# Friedel and Fumi constraints on the singularity index

## Statement

A core hole of charge $Ze$ appears suddenly in a metal at zero temperature. The conduction electrons are independent and spin-degenerate, and the hole acts on them through a static spherical potential. Its phase shifts $\delta_l(E)$, positive for attraction, vanish at the band bottom $E=0$. No bound state splits off, and channels above $l=L$ do not scatter. With the screening charge of channel $l$, in electrons,

$$q_l=\frac{2(2l+1)}{\pi}\,\delta_l(E_F),$$

the following hold.

1. **Friedel:** $\sum_l q_l=Z$.
2. **Index:** $\displaystyle \alpha=\sum_l\frac{q_l^2}{2(2l+1)}\ \ge\ \frac{Z^2}{2(L+1)^2}$, with equality when all phase shifts at $E_F$ are equal. If no $q_l$ is negative, also $\alpha\le Z^2/2$, reached by pure $s$ screening.
3. **Fumi:** the response of the conduction electrons shifts the threshold energy for making the hole by $\displaystyle D=-\frac{2}{\pi}\sum_l(2l+1)\int_0^{E_F}\delta_l(E)\,dE$.

Here $\alpha$ is the exponent of the core-hole propagator, which decays as $t^{-\alpha}$ at long times $t$. The spectrum of the energy $\omega$ left in excited conduction electrons then goes as $\omega^{\alpha-1}$ near threshold.

## Question

A core hole with $Z=1$ in a model metal line has an assumed index $\alpha=$ 0.13. It is screened by $s$ and $p$ electrons. How do $\alpha$ and $D$ respond when

- (a) 0.05 electrons of screening charge move from $p$ to $s$;
- (b) a $d$ channel opens and takes a fraction 0.1 of the charge, drawn from $s$ and $p$ in proportion;
- (c) two holes instead of one are created together on the site, with the channel shares kept;
- (d) the conduction electrons become fully spin-polarised, with $E_F$ and all $q_l$ kept?

For $D$, the model assumes $E_F=$ 7 eV above the band bottom and $\delta_l(E)=\delta_l(E_F)\,(E/E_F)^{l+1/2}$ in every case.

## Starting point

For $L=1$ and $Z=1$, Friedel's condition leaves one free variable, $q_0$:

$$\alpha=\frac18+\frac23\left(q_0-\frac14\right)^2 .$$

Two divisions of the charge therefore give the same index:

| Branch | $q_0$ | $q_1$ | $\delta_0(E_F)$ (rad) | $\delta_1(E_F)$ (rad) |
|---|---|---|---|---|
| A | 0.337 | 0.663 | 0.529 | 0.347 |
| B | 0.163 | 0.837 | 0.257 | 0.438 |

The assumed energy dependence turns Fumi's integral into

$$D=-E_F\sum_l\frac{2q_l}{2l+3}.$$

## Prediction by reasoning

**(a) From $p$ to $s$.** The index is smallest at $q_0=1/4$, where the $s$ and $p$ phase shifts are equal. Branch A moves away from this point, so $\alpha$ rises. Branch B moves towards it without reaching it, so $\alpha$ falls. The threshold shift has one sign in both: a unit of charge carries the weight $2/3$ in $s$ and $2/5$ in $p$, so $D$ becomes more negative.

Why does the same transfer raise the index on one branch and lower it on the other? The plot shows $\alpha$ against $q_0$ for $Z=1$ with $s$ and $p$ screening only, and marks both branches before and after 0.05 electrons move from $p$ to $s$. Both points shift to the right by the same amount, but B descends towards the minimum at $q_0=1/4$ while A climbs away from it.

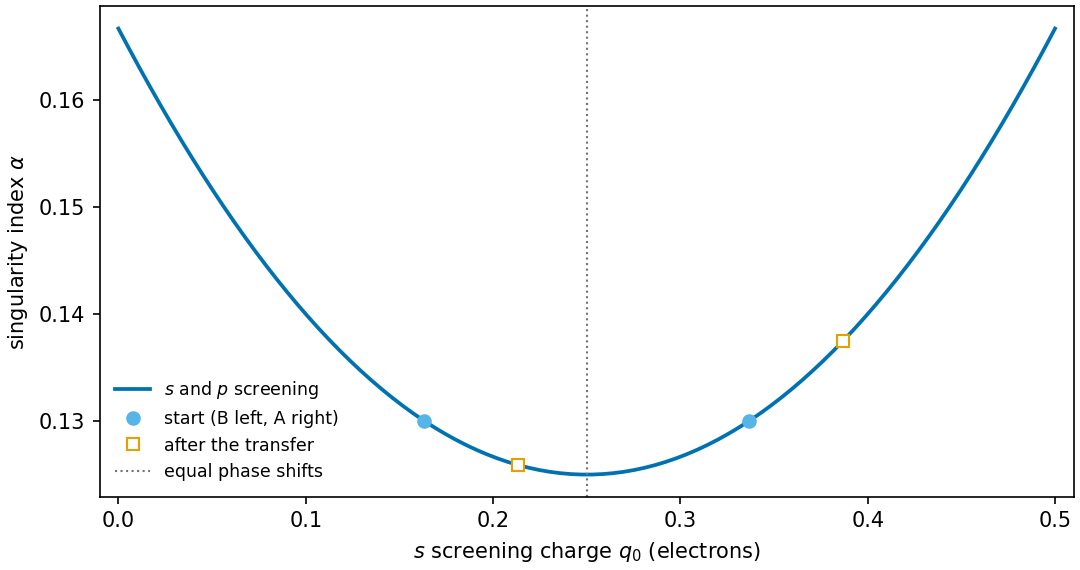

**(b) Opening $d$.** The same charge is spread over more channels. The loss in $s$ and $p$ is of first order in the transferred fraction, while the $d$ term is of second order, so $\alpha$ falls for a small transfer. The $d$ weight in $D$ is $2/7$, less than the other two, so $D$ becomes less negative.

**(c) Two holes.** Every phase shift doubles. The index is quadratic in them and rises fourfold; $D$ is linear and doubles. Whatever the division between $s$ and $p$, the bound for $Z=2$ is $\alpha\ge 1/2$.

**(d) One spin.** Half as many channels carry the same charge, so each phase shift doubles. The sum of squares has half as many terms, each four times as large: $\alpha$ doubles. In $D$ the two factors cancel, and it stays the same.

## Calculation

With $x$ the charge moved in (a),

$$\alpha_a-\alpha=\frac43\left(q_0-\frac14\right)x+\frac23x^2,\qquad D_a-D=-\frac{4}{15}E_F\,x .$$

The index changes by 0.00744 on branch A and by −0.00411 on branch B. The threshold shift changes by −0.0933 eV on both.

With $y$ the fraction taken by $d$ in (b),

$$\alpha_b=(1-y)^2\alpha+\frac{y^2}{10},\qquad D_b=(1-y)D-\frac27E_F\,y .$$

The index changes by −0.0237 on either branch. It falls as long as $y<2\alpha/(\alpha+1/10)=$ 1.13, which the chosen fraction satisfies.

For (c), $\alpha_c=4\alpha$ and $D_c=2D$. For (d), $\alpha_d=2\alpha$ and $D_d=D$.

To express the index as a line shape, let the power law hold over a window $0<\omega<\omega_c$, without lifetime broadening. The lowest tenth of the window then holds the fraction $f=10^{-\alpha}$ of its intensity.

| Case | $\alpha$, A | $\alpha$, B | $D$, A (eV) | $D$, B (eV) | $f$, A | $f$, B |
|---|---|---|---|---|---|---|
| Start | 0.130 | 0.130 | −3.43 | −3.11 | 0.741 | 0.741 |
| (a) $p$ to $s$ | 0.137 | 0.126 | −3.52 | −3.20 | 0.729 | 0.748 |
| (b) $d$ opens | 0.106 | 0.106 | −3.29 | −2.99 | 0.783 | 0.783 |
| (c) two holes | 0.520 | 0.520 | −6.86 | −6.21 | 0.302 | 0.302 |
| (d) one spin | 0.260 | 0.260 | −3.43 | −3.11 | 0.550 | 0.550 |

Case (a) on branch B shows that a deeper threshold shift can accompany a smaller index. The two quantities weigh the phase shifts differently: $\alpha$ takes their squares at $E_F$, and $D$ takes their integrals over the occupied band.

## Proof

**Friedel.** Put the metal in a large sphere of radius $R$. Outside the potential, the wall condition for wave number $k$ is

$$kR-\frac{l\pi}{2}+\delta_l=n\pi ,$$

with integer $n$. The potential thus adds $\delta_l(E)/\pi$ levels below energy $E$ in each channel. There are $2(2l+1)$ channels for each $l$, counting spin and magnetic quantum number. Neutrality at fixed $E_F$ requires the added electrons to number $Z$.

**Index.** For the stated potential, the Nozières–De Dominicis theorem gives $\alpha=\sum_c(\delta_c/\pi)^2$ over all channels $c$, with phase shifts taken at $E_F$. Hence

$$\alpha=2\sum_l(2l+1)\left(\frac{\delta_l}{\pi}\right)^2=\sum_l\frac{q_l^2}{2(2l+1)} .$$

The number of channels up to $L$ is $\sum_{l=0}^{L}2(2l+1)=2(L+1)^2$. Since $\sum_c\delta_c/\pi=Z$, the Cauchy–Schwarz inequality gives the lower bound, with equality for equal $\delta_c$. For non-negative $q_l$,

$$\alpha\le\frac12\sum_l q_l^2\le\frac12\Big(\sum_l q_l\Big)^2=\frac{Z^2}{2}.$$

**Fumi.** The screening electrons come from a reservoir at $E_F$, so the energy cost is the change of the grand potential. The added density of levels per channel is $\delta_l'(E)/\pi$, and integration by parts gives

$$\int_0^{E_F}(E-E_F)\,\frac{\delta_l'(E)}{\pi}\,dE=-\frac1\pi\int_0^{E_F}\delta_l(E)\,dE .$$

The boundary term vanishes because $\delta_l(0)=0$ and $E-E_F=0$ at the upper limit. Summing over the $2(2l+1)$ channels of each $l$ gives $D$.

**Line shape.** Normalising $\omega^{\alpha-1}$ on the window gives the fraction $(\omega/\omega_c)^\alpha$ below $\omega$, which is $10^{-\alpha}$ at $\omega=\omega_c/10$.